\section{Thickness sensitivity of a TE slab mode}

\subsection{Conventions and the first-order relation}

A slab of index $n_1$ fills $0<x<t$. A half-space of index $n_B$ lies below it and a half-space of index $n_T$ above it, with $n_1>n_B$ and $n_1>n_T$. All indices are real and independent of $t$, and the vacuum wavelength $\lambda$ is held fixed. With $k_0=2\pi/\lambda$ and $\beta=k_0 n_{\mathrm{eff}}$, the transverse electric field $E(x)$ of a TE mode obeys
\begin{equation}
E''+\left[k_0^2n^2(x)-\beta^2\right]E=0 ,
\label{eq:mode}
\end{equation}
where $E$ and $E'$ are continuous. A guided mode has $n_{\mathrm{eff}}$ below $n_1$ and above both cladding indices. Define the positive quantities
\begin{equation}
\kappa=k_0\sqrt{n_1^2-n_{\mathrm{eff}}^2},\qquad
\gamma_j=k_0\sqrt{n_{\mathrm{eff}}^2-n_j^2},\qquad j=T,B .
\label{eq:constants}
\end{equation}
Here $\gamma_j$ is the decay constant of the \emph{field}: at a distance $d$ into cladding $j$ the field has fallen by the factor $e^{-\gamma_j d}$. In the core,
\begin{equation}
E=A\cos(\kappa x-\phi_B),\qquad
\phi_j=\arctan\frac{\gamma_j}{\kappa}.
\label{eq:core}
\end{equation}
This form meets the continuity conditions at $x=0$. Those at $x=t$ require
\begin{equation}
\kappa t=\phi_T+\phi_B+m\pi,\qquad m=0,1,2,\dots
\label{eq:phase}
\end{equation}

Let the top face move from $t$ to $t+\delta$, and mark the quantities of the new mode of the same order $m$ by a tilde. Multiply Eq.~\eqref{eq:mode} by $\tilde E$, multiply the equation for $\tilde E$ by $E$, subtract, and integrate over all $x$. The derivative terms form the total derivative of $E\tilde E'-\tilde E E'$, which vanishes at both ends. What remains is
\begin{equation}
(\tilde\beta^2-\beta^2)\int_{-\infty}^{\infty}E\tilde E\,dx
=k_0^2(n_1^2-n_T^2)\int_t^{t+\delta}E\tilde E\,dx .
\end{equation}
Division by $\delta$ and the limit $\delta\to0$ give
\begin{equation}
\frac{d\beta^2}{dt}=\frac{k_0^2(n_1^2-n_T^2)\,E^2(t)}{N},
\qquad N=\int_{-\infty}^{\infty}E^2\,dx .
\label{eq:first}
\end{equation}
At the top face $E^2(t)=A^2\cos^2\phi_T=A^2\kappa^2/(\kappa^2+\gamma_T^2)$, and Eq.~\eqref{eq:constants} gives $\kappa^2+\gamma_T^2=k_0^2(n_1^2-n_T^2)$. The index contrast therefore cancels:
\begin{equation}
\frac{d\beta^2}{dt}=\frac{A^2\kappa^2}{N}.
\label{eq:reduced}
\end{equation}
The remaining task is to evaluate $N$.

\subsection{A wrong attempt}

\textbf{The argument in this subsection is wrong, and so is its result.}

The integrand of $N$ is $E^2$. In the core it oscillates about the mean value $A^2/2$. In cladding $j$ it falls as $e^{-2\gamma_j d}$, so its decay constant is $\Gamma_j=2\gamma_j$. Each tail is taken to lengthen the core by one decay length of the intensity:
\begin{equation}
N=\frac{A^2}{2}\left(t+\frac{1}{\Gamma_T}+\frac{1}{\Gamma_B}\right)
\qquad\text{(wrong)}.
\label{eq:fault}
\end{equation}
Insertion into Eq.~\eqref{eq:reduced}, with $d\beta^2/dt=2k_0^2n_{\mathrm{eff}}\,dn_{\mathrm{eff}}/dt$, yields
\begin{equation}
S_{\mathrm w}=\frac{n_1^2-n_{\mathrm{eff}}^2}
{n_{\mathrm{eff}}\left[t+1/(2\gamma_T)+1/(2\gamma_B)\right]}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection{The symptom}

The phase condition \eqref{eq:phase} fixes $n_{\mathrm{eff}}(t)$ without any use of $N$, so it can test Eq.~\eqref{eq:wrong}. Take a model of a silicon nitride film in silica: thickness 100 nm, wavelength 1310 nm, an assumed core index of 2.0 and an assumed index of 1.45 for both claddings. All numerical results below belong to this model.

For $m=0$ and equal claddings of index $n_c$, the difference $\kappa t-2\arctan(\gamma/\kappa)$ decreases steadily from a positive to a negative value as $n_{\mathrm{eff}}$ rises from $n_c$ to $n_1$. It therefore has one zero, which gives $n_{\mathrm{eff}}=$ 1.511196. Repeating the solution at neighbouring thicknesses gives

\begin{center}
\begin{tabular}{cc}
\hline
Thickness (nm) & $n_{\mathrm{eff}}$ \\
\hline
99 & 1.510147 \\
100 & 1.511196 \\
101 & 1.512251 \\
\hline
\end{tabular}
\end{center}

The central difference quotient is 1.052 per micrometre. Halving the step on each side gives 1.052 per micrometre. Equation~\eqref{eq:wrong} gives 1.926 per micrometre, which is 1.83 times the first quotient.

The thin-film limit shows the same conflict algebraically. For the symmetric slab with $m=0$, Eq.~\eqref{eq:phase} becomes
\begin{equation}
\gamma=\kappa\tan\frac{\kappa t}{2}.
\label{eq:sym}
\end{equation}
Write $D=n_1^2-n_c^2$, so that $\kappa^2=k_0^2D-\gamma^2$. As $t\to0$, $\gamma\to0$ and $\kappa^2\to k_0^2D$. The right-hand side of Eq.~\eqref{eq:sym} is analytic in $\kappa^2$ and $t$ near this point, and its derivative with respect to $\gamma$ vanishes at $t=0$. By the implicit function theorem $\gamma(t)$ is analytic there, with
\begin{equation}
\gamma=\frac{k_0^2D}{2}\,t+O(t^2).
\end{equation}
Since $n_{\mathrm{eff}}^2=n_c^2+\gamma^2/k_0^2$, differentiation gives
\begin{equation}
\lim_{t\to0}\frac{n_{\mathrm{eff}}}{t}\frac{dn_{\mathrm{eff}}}{dt}
=\frac{k_0^2D^2}{4}.
\label{eq:thin}
\end{equation}
The failed formula instead gives
\begin{equation}
\lim_{t\to0}\frac{n_{\mathrm{eff}}S_{\mathrm w}}{t}
=\lim_{t\to0}\frac{\kappa^2}{k_0^2}\,\frac{\gamma/t}{1+\gamma t}
=\frac{k_0^2D^2}{2},
\end{equation}
twice the value required by the phase condition.

\subsection{The faulty line}

The fault is Eq.~\eqref{eq:fault}. The intensity does decay with constant $2\gamma_j$, but this does not make $1/(2\gamma_j)$ the length to be added to $t$. Two points were missed.

First, the integral of $E^2$ over a tail is its value at the face times $1/(2\gamma_j)$. The value at the face is $A^2\cos^2\phi_j$, whereas Eq.~\eqref{eq:fault} uses $A^2/2$. Second, the core integral differs from $A^2t/2$, because the faces cut the oscillation of $E^2$ at positions set by $\phi_T$ and $\phi_B$. Both contributions have to be calculated before a common factor $A^2/2$ is taken out.

\subsection{The mended derivation}

With $\cos^2u=(1+\cos2u)/2$ and the phase condition \eqref{eq:phase}, the core integral is
\begin{equation}
\int_0^tE^2\,dx
=A^2\left[\frac t2+\frac{\sin2\phi_T+\sin2\phi_B}{4\kappa}\right].
\end{equation}
From $\tan\phi_j=\gamma_j/\kappa$ follows $\sin2\phi_j=2\kappa\gamma_j/(\kappa^2+\gamma_j^2)$. Face $j$ thus adds to $A^2t/2$ the core term
\begin{equation}
C_j=\frac{A^2\gamma_j}{2(\kappa^2+\gamma_j^2)} .
\end{equation}
The tail beyond the same face contributes
\begin{equation}
Q_j=A^2\cos^2\phi_j\int_0^\infty e^{-2\gamma_jd}\,dd
=\frac{A^2\kappa^2}{2\gamma_j(\kappa^2+\gamma_j^2)} .
\end{equation}
The sum is
\begin{equation}
C_j+Q_j=\frac{A^2}{2}\,
\frac{\gamma_j^2+\kappa^2}{\gamma_j(\kappa^2+\gamma_j^2)}
=\frac{A^2}{2}\,\frac1{\gamma_j}.
\end{equation}
Once $A^2/2$ is factored out, each face adds the decay length of the field:
\begin{equation}
N=\frac{A^2}{2}\,t_{\mathrm{eff}},\qquad
t_{\mathrm{eff}}=t+\frac1{\gamma_T}+\frac1{\gamma_B}.
\label{eq:norm}
\end{equation}
Equation~\eqref{eq:reduced} then reads $d\beta^2/dt=2\kappa^2/t_{\mathrm{eff}}$. Division by $2k_0^2n_{\mathrm{eff}}$ gives the thickness sensitivity
\begin{equation}
\boxed{\;
\frac{dn_{\mathrm{eff}}}{dt}
=\frac{n_1^2-n_{\mathrm{eff}}^2}{n_{\mathrm{eff}}\,t_{\mathrm{eff}}}
\;}
\label{eq:result}
\end{equation}
It holds for a guided TE mode of any order under the premises stated at the start. The expression is unchanged when $T$ and $B$ are exchanged, so moving the bottom face outward has the same effect as moving the top face outward.

The phase condition confirms the result without the normalisation integral. Differentiating Eq.~\eqref{eq:constants} gives $d\kappa/d\beta=-\beta/\kappa$ and $d\gamma_j/d\beta=\beta/\gamma_j$, and hence
\begin{equation}
\frac{d\phi_j}{d\beta}
=\frac{\kappa\,(\beta/\gamma_j)+\gamma_j\,(\beta/\kappa)}
{\kappa^2+\gamma_j^2}
=\frac{\beta}{\kappa\gamma_j}.
\end{equation}
The derivative of Eq.~\eqref{eq:phase} with respect to $t$ is therefore
\begin{equation}
\kappa=\frac{\beta}{\kappa}\frac{d\beta}{dt}
\left(t+\frac1{\gamma_T}+\frac1{\gamma_B}\right),
\end{equation}
which is Eq.~\eqref{eq:result} after multiplication by $\kappa$ and division by $k_0^2n_{\mathrm{eff}}t_{\mathrm{eff}}$. In the thin symmetric film $t_{\mathrm{eff}}\gamma\to2$, and Eq.~\eqref{eq:result} reproduces the limit \eqref{eq:thin}.

\subsection{Size of the error}

Let $\sigma=1/\gamma_T+1/\gamma_B$, and let $S$ denote the sensitivity in Eq.~\eqref{eq:result}. The relative error of the failed formula is
\begin{equation}
\frac{S_{\mathrm w}}{S}-1
=\frac{t+\sigma}{t+\sigma/2}-1
=\frac{\sigma}{2t+\sigma}.
\label{eq:error}
\end{equation}
Because $t$ and $\sigma$ are positive, this error lies between 0 and 1: the slip overstates the sensitivity, by less than a factor of two. The error grows with $\sigma/t$.

The failed formula $S_{\mathrm w}$ lies above the correct sensitivity $S$ at every thickness plotted, by nearly a factor of two in the thinnest films and by a much smaller factor in the thickest. Both are drawn against $t$ for the $m=0$ mode of the nitride-film model, with the wavelength fixed at 1310 nm, the core index at 2.0 and both cladding indices at 1.45.

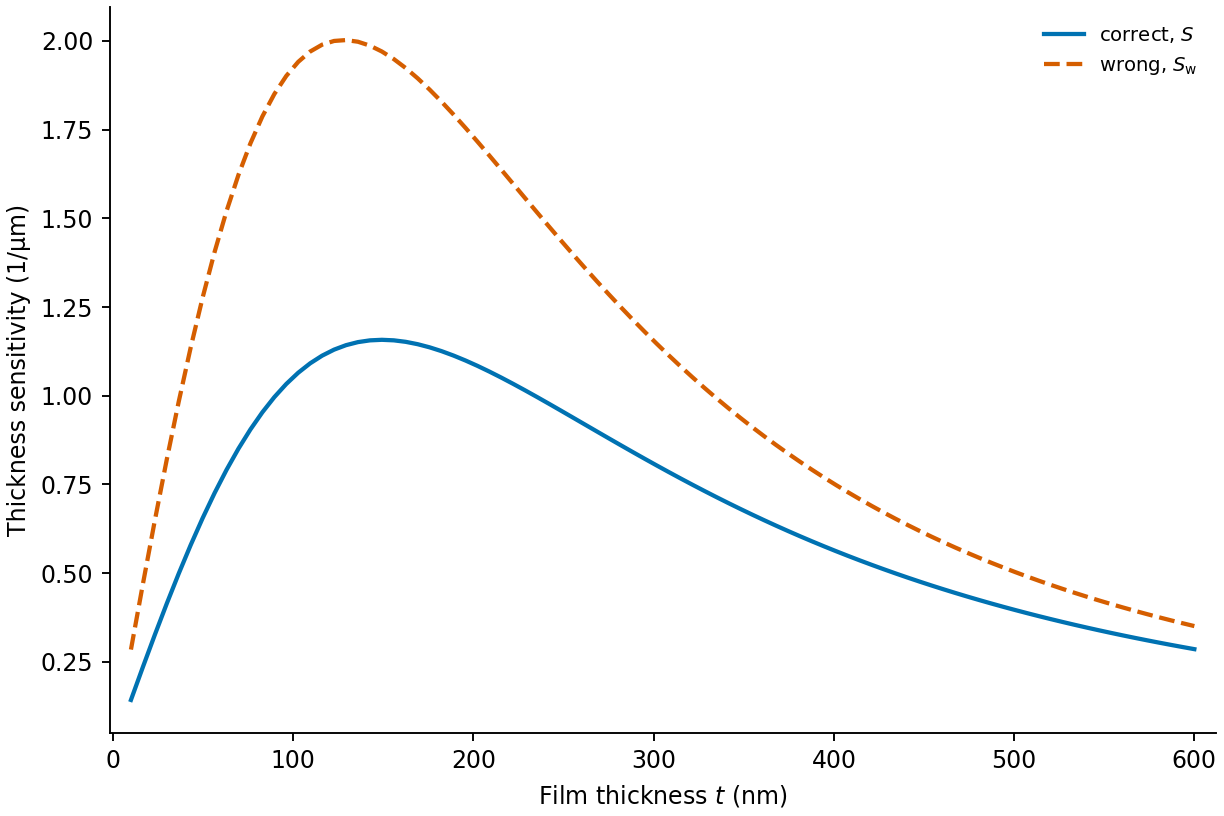

In the nitride-film model the field decay length $1/\gamma$ is 490 nm on each side, longer than the film is thick. The two calculations compare as follows.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Correct & Wrong \\
\hline
Length in the denominator (nm) & 1080 & 589.8 \\
Sensitivity (per micrometre) & 1.052 & 1.926 \\
\hline
\end{tabular}
\end{center}

The wrong sensitivity is too large by 83.0 percent.

The same relative error passes into a phase budget. If a guide of length $L$ has a uniform thickness deviation $\delta t$, its phase changes to first order by
\begin{equation}
\delta\Phi=k_0L\,\frac{dn_{\mathrm{eff}}}{dt}\,\delta t .
\end{equation}
For $L=$ 100 µm and $\delta t=$ 1 nm, the correct sensitivity gives 0.505 rad, while the failed formula gives 0.924 rad. For a fixed phase allowance, the permitted thickness deviation is inversely proportional to the sensitivity. The slip therefore reduces the calculated allowance in this model to 54.6 percent of its correct value.